# Scalar efficiencies of a binary reflection grating

Dear colleague,

Your chromium-coated quartz grating has two flat levels, and at normal incidence the light from the lower level comes back with an extra phase set by the depth. The order efficiencies follow from this phase and from the share of the period that each level occupies. For depth $h$, duty cycle $f$, reflectance $R$ and wavelength $\lambda$ the result is

$$\eta_0=R\left[1-4f(1-f)\sin^2\frac{2\pi h}{\lambda}\right],\qquad
\eta_m=\frac{4R}{(\pi m)^2}\,\sin^2(\pi m f)\,\sin^2\frac{2\pi h}{\lambda}\quad(m\neq 0).$$

I derive it below from four premises, then show how ratios of orders give you $f$ and $h$, and finish with numbers for a grating read at 405 nm.

## Premises and conventions

1. **Geometry.** The surface has period $\Lambda$ along $x$ and does not vary along $y$. Ridge tops lie at $z=0$ and fill the fraction $f$ of each period, with $0<f<1$. Groove floors lie at $z=-h$ and fill the fraction $1-f$. The walls are vertical. The space above has refractive index 1, and $\lambda$ is the wavelength there.

2. **Light.** The field is a scalar $U$ with time factor $e^{-i\omega t}$. The incident wave travels straight down with unit amplitude, $U_{\rm i}=e^{-ikz}$, where $k=2\pi/\lambda$.

3. **Local reflection.** Each level reflects as an unbounded plane would, with one complex amplitude coefficient $\rho$ for both levels, and $|\rho|^2=R$. Light above a groove travels vertically down to the floor and vertically back. The walls contribute nothing.

4. **Wide pitch.** The efficiencies are the limits for $\Lambda/\lambda\to\infty$ at fixed $m$, $f$ and $h/\lambda$.

For your grating, I assume that the chromium is opaque, with the same optical properties on tops and floors, and equally thick on both. Equal thickness makes the depth of the chromium relief equal to the depth etched into the quartz. The quartz then enters the problem through $h$ and $f$, and the optical properties of the metal enter through $\rho$.

## Step 1: the reflected field on the plane of the ridge tops

Above a ridge the reflected wave starts at $z=0$, where the incident amplitude is 1. Its amplitude there is $\rho$.

Above a groove the incident wave reaches the floor with amplitude $e^{-ik(-h)}=e^{ikh}$. Reflection multiplies this by $\rho$. The upward wave is therefore $\rho\,e^{ikh}e^{ik(z+h)}$, and at $z=0$ it has the amplitude $\rho\,e^{2ikh}$. The phase difference between the two levels is

$$\varphi=2kh=\frac{4\pi h}{\lambda}.$$

The factor 2 comes from the two passes through the depth $h$. With the origin of $x$ at the centre of a ridge, the reflected field on $z=0$ is, within one period,

$$r(x)=\begin{cases}\rho, & |x|<f\Lambda/2,\\[2pt] \rho\,e^{i\varphi}, & f\Lambda/2<|x|<\Lambda/2.\end{cases}$$

## Step 2: from the surface field to the diffraction orders

Above the grating the reflected field $U_{\rm r}$ obeys the Helmholtz equation $(\partial_x^2+\partial_z^2+k^2)U_{\rm r}=0$. We take the solution that has the period of its boundary values $r(x)$. Its Fourier series in $x$ has coefficients $u_m(z)$, and the Helmholtz equation gives for each of them

$$u_m''+\kappa_m^2u_m=0,\qquad \kappa_m=\sqrt{k^2-\left(\frac{2\pi m}{\Lambda}\right)^2}.$$

The root is taken positive, or positive imaginary when the radicand is negative. Reflected light must travel or decay upwards, which selects $u_m=A_me^{i\kappa_mz}$. Hence

$$U_{\rm r}(x,z)=\sum_{m=-\infty}^{\infty}A_m\,e^{i(2\pi mx/\Lambda+\kappa_mz)} .$$

At $z=0$ this series must equal $r(x)$, so its coefficients are

$$A_m=\frac1\Lambda\int_{-\Lambda/2}^{\Lambda/2}r(x)\,e^{-2\pi imx/\Lambda}\,dx .$$

A propagating order leaves at the angle $\theta_m$ from the normal, with $\sin\theta_m=m\lambda/\Lambda$ and $\kappa_m=k\cos\theta_m$.

## Step 3: from amplitudes to efficiencies

The energy flux of a scalar wave along $z$ is proportional to $\mathrm{Im}(U^*\partial_zU)$. For the incident wave this expression has magnitude $k$. For a propagating order it is $|A_m|^2\kappa_m$. For an evanescent order $U^*\partial_zU$ is real, so the flux is zero. The ratio of the flux in order $m$ to the incident flux is therefore

$$\Phi_m=|A_m|^2\,\frac{\mathrm{Re}\,\kappa_m}{k},$$

which is $|A_m|^2\cos\theta_m$ for a propagating order.

The substitution $x=\Lambda s$ removes $\Lambda$ from the integral for $A_m$, so the amplitudes do not depend on the pitch. At fixed $m$, $\sin\theta_m=m\lambda/\Lambda$ tends to zero as the pitch grows, and $\cos\theta_m$ tends to 1. Premise 4 then gives

$$\eta_m=\lim_{\Lambda/\lambda\to\infty}\Phi_m=|A_m|^2 .$$

## Step 4: the zero order

For $m=0$ the coefficient is the mean of $r(x)$ over a period:

$$A_0=\rho\left[f+(1-f)e^{i\varphi}\right].$$

Its squared modulus is

$$|A_0|^2=R\left[f^2+(1-f)^2+2f(1-f)\cos\varphi\right].$$

Since $f^2+(1-f)^2=1-2f(1-f)$, this becomes

$$|A_0|^2=R\left[1-2f(1-f)(1-\cos\varphi)\right].$$

The half-angle identity $1-\cos\varphi=2\sin^2(\varphi/2)$ and $\varphi/2=2\pi h/\lambda$ give

$$\boxed{\;\eta_0=R\left[1-4f(1-f)\sin^2\frac{2\pi h}{\lambda}\right]\;}$$

## Step 5: the other orders

Write the surface field as a constant plus a part that lives on the ridges:

$$r(x)=\rho\,e^{i\varphi}+\rho\,(1-e^{i\varphi})\,\chi(x),$$

where $\chi=1$ on a ridge and $\chi=0$ over a groove. For $m\neq0$ the constant drops out, because $e^{-2\pi imx/\Lambda}$ integrates to zero over a full period. The ridge part gives

$$\frac1\Lambda\int_{-f\Lambda/2}^{f\Lambda/2}e^{-2\pi imx/\Lambda}\,dx
=\frac{e^{i\pi mf}-e^{-i\pi mf}}{2\pi im}=\frac{\sin(\pi mf)}{\pi m}.$$

So

$$A_m=\rho\,(1-e^{i\varphi})\,\frac{\sin(\pi mf)}{\pi m}.$$

With $|1-e^{i\varphi}|^2=2-2\cos\varphi=4\sin^2(\varphi/2)$ we obtain

$$\boxed{\;\eta_m=\frac{4R}{(\pi m)^2}\,\sin^2(\pi mf)\,\sin^2\frac{2\pi h}{\lambda},\qquad m\neq0\;}$$

A different origin of $x$ multiplies $A_m$ by a phase factor of modulus 1, so the efficiencies do not depend on where the period is taken to start.

## Step 6: the energy balance

Parseval's theorem applies to the bounded, piecewise constant function $r(x)$:

$$\sum_{m=-\infty}^{\infty}\eta_m=\frac1\Lambda\int_{-\Lambda/2}^{\Lambda/2}|r(x)|^2dx=R .$$

The explicit formulas can be checked against this. The Fourier coefficients of $\chi$ are $f$ for $m=0$ and $\sin(\pi mf)/(\pi m)$ otherwise, while the mean of $\chi^2$ is $f$. Parseval's theorem for $\chi$ thus reads

$$\sum_{m\neq0}\frac{\sin^2(\pi mf)}{(\pi m)^2}=f-f^2=f(1-f).$$

Multiplied by $4R\sin^2(2\pi h/\lambda)$, the left side is the sum of all $\eta_m$ with $m\neq0$, and the right side is the amount missing from $\eta_0$. What the zero order loses, the other orders receive.

The total flux has the same limit. Since $0\le\mathrm{Re}\,\kappa_m/k\le1$, the sum of all $\Phi_m$ is at most $R$. It is also at least the sum over $|m|\le M$ for any chosen $M$. Letting first $\Lambda/\lambda$ and then $M$ grow without bound brings this lower bound to $R$ as well.

## What the formulas say about depth and duty cycle

**Depth.** All orders depend on $h$ through $S=\sin^2(2\pi h/\lambda)$. If $h$ is a whole multiple of $\lambda/2$, then $S=0$ and all reflected light is in the zero order. If $h=\lambda/4$, then $S=1$ and $\eta_0=R(1-2f)^2$, which vanishes for $f=1/2$.

The response of the zero order to a small change in depth is

$$\frac{\partial\eta_0}{\partial h}=-\frac{8\pi R f(1-f)}{\lambda}\,\sin\frac{4\pi h}{\lambda}.$$

Between $h=0$ and $h=\lambda/4$ its magnitude is largest at $h=\lambda/8$ and falls to zero at both ends.

**Duty cycle.** An order with $m\neq0$ vanishes when $mf$ is a whole number. Exchanging ridge and groove widths, $f\to1-f$, leaves every efficiency unchanged, because $\sin(\pi m-\pi mf)=\pm\sin(\pi mf)$. Efficiencies therefore cannot tell you which of the two levels is the wider one.

Which duty cycles darken a side order, and how strong are the others there? The plot shows $\eta_m/R$ for one order of each of the first three pairs against $f$, with the depth held at $h=\lambda/4$. The second order vanishes at $f=1/2$, where the first is strongest, while the third vanishes at $f=1/3$ and $f=2/3$, and every curve is symmetric about $f=1/2$.

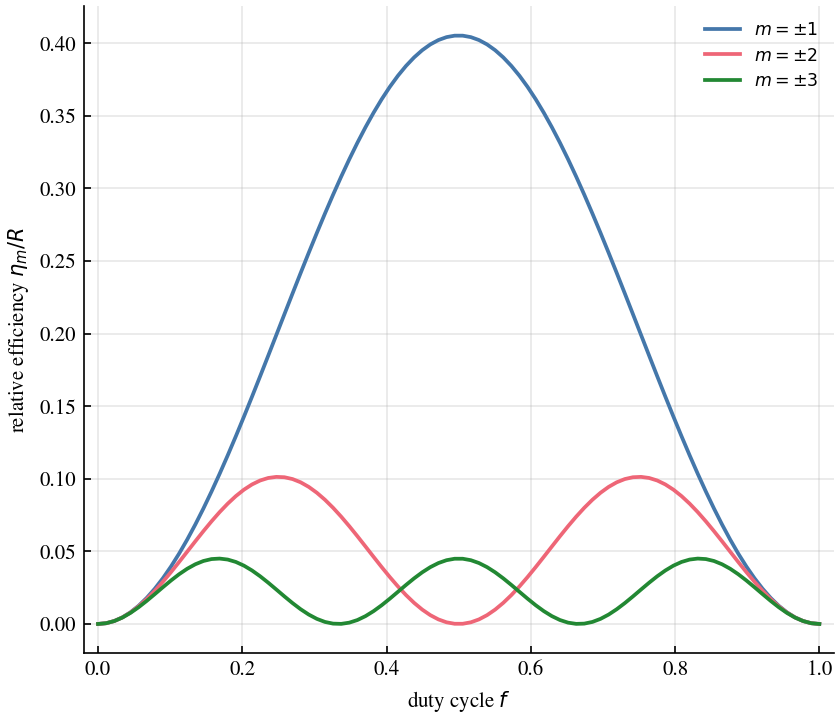

**Ratios.** Suppose $0<S\le1$. Since $\sin(2\pi f)=2\sin(\pi f)\cos(\pi f)$, the first two side orders obey

$$\frac{\eta_2}{\eta_1}=\frac{\sin^2(2\pi f)}{4\sin^2(\pi f)}=\cos^2(\pi f).$$

Neither $R$ nor $h$ appears. On the branch $0<f\le1/2$ this gives

$$f=\frac1\pi\arccos\sqrt{\eta_2/\eta_1}.$$

With $f$ known, let $q=\eta_1/\eta_0$, for $\eta_0\neq0$. The reflectance cancels again:

$$q=\frac{(4/\pi^2)\sin^2(\pi f)\,S}{1-4f(1-f)S}.$$

Multiplying by the denominator and collecting the terms in $S$ gives

$$S=\frac{\pi^2q}{4\left[\sin^2(\pi f)+\pi^2f(1-f)\,q\right]} .$$

The other branch, $1-f$, yields the same $S$, since both $\sin^2(\pi f)$ and $f(1-f)$ are unchanged by the exchange. For $0<h\le\lambda/4$ the depth is

$$h=\frac{\lambda}{2\pi}\arcsin\sqrt S .$$

Without that restriction, the depths $n\lambda/2\pm h$ with whole $n$, where positive, fit the same efficiencies. A prior range for the depth that contains exactly one of these values selects it.

## Numerical illustration: a chromium-coated grating at 405 nm

Take a model grating with pitch $\Lambda=$ 20000 nm, depth $h=$ 60 nm and duty cycle $f=$ 0.4. For the chromium surface I use an assumed reflectance $R=$ 0.6, so the absolute efficiencies below belong to the model.

The phase difference between the levels is $\varphi=$ 1.86 rad, which gives $S=$ 0.643. The boxed formulas then yield the following values, where each efficiency with $m\neq0$ applies to one order of the pair.

| Order $m$ | Efficiency $\eta_m$ | Angle from the normal (degrees) | $\cos\theta_m$ |
|---|---|---|---|
| 0 | 0.229 | 0 | 1 |
| ±1 | 0.142 | ±1.16 | 0.99979 |
| ±2 | 0.0135 | ±2.32 | 0.99918 |
| ±3 | 0.00601 | ±3.48 | 0.99815 |

The last column is the factor by which the flux ratio $\Phi_m$ at this finite pitch differs from its wide-pitch limit $\eta_m$, within premises 1 to 3. The seven listed orders carry 91.9 % of the reflected light in that limit. Orders with $|m|\ge4$ carry the rest, except that those with $m$ a multiple of 5 are dark because $5f=2$.

At this depth the zero-order efficiency has the slope $\partial\eta_0/\partial h=$ −0.00856 per nanometre. The minus sign means that a slightly deeper groove sends less light into the zero order.

Now read the table in the other direction. The ratio $\eta_2/\eta_1=$ 0.0955 returns $f=$ 0.400, with $1-f$ as the equivalent choice. The ratio $\eta_1/\eta_0=$ 0.617 then returns $S=$ 0.643 and, on the branch below $\lambda/4$, the depth $h=$ 60 nm. The assumed reflectance has cancelled from both ratios, so this recovery of $f$ and $h$ does not depend on its value.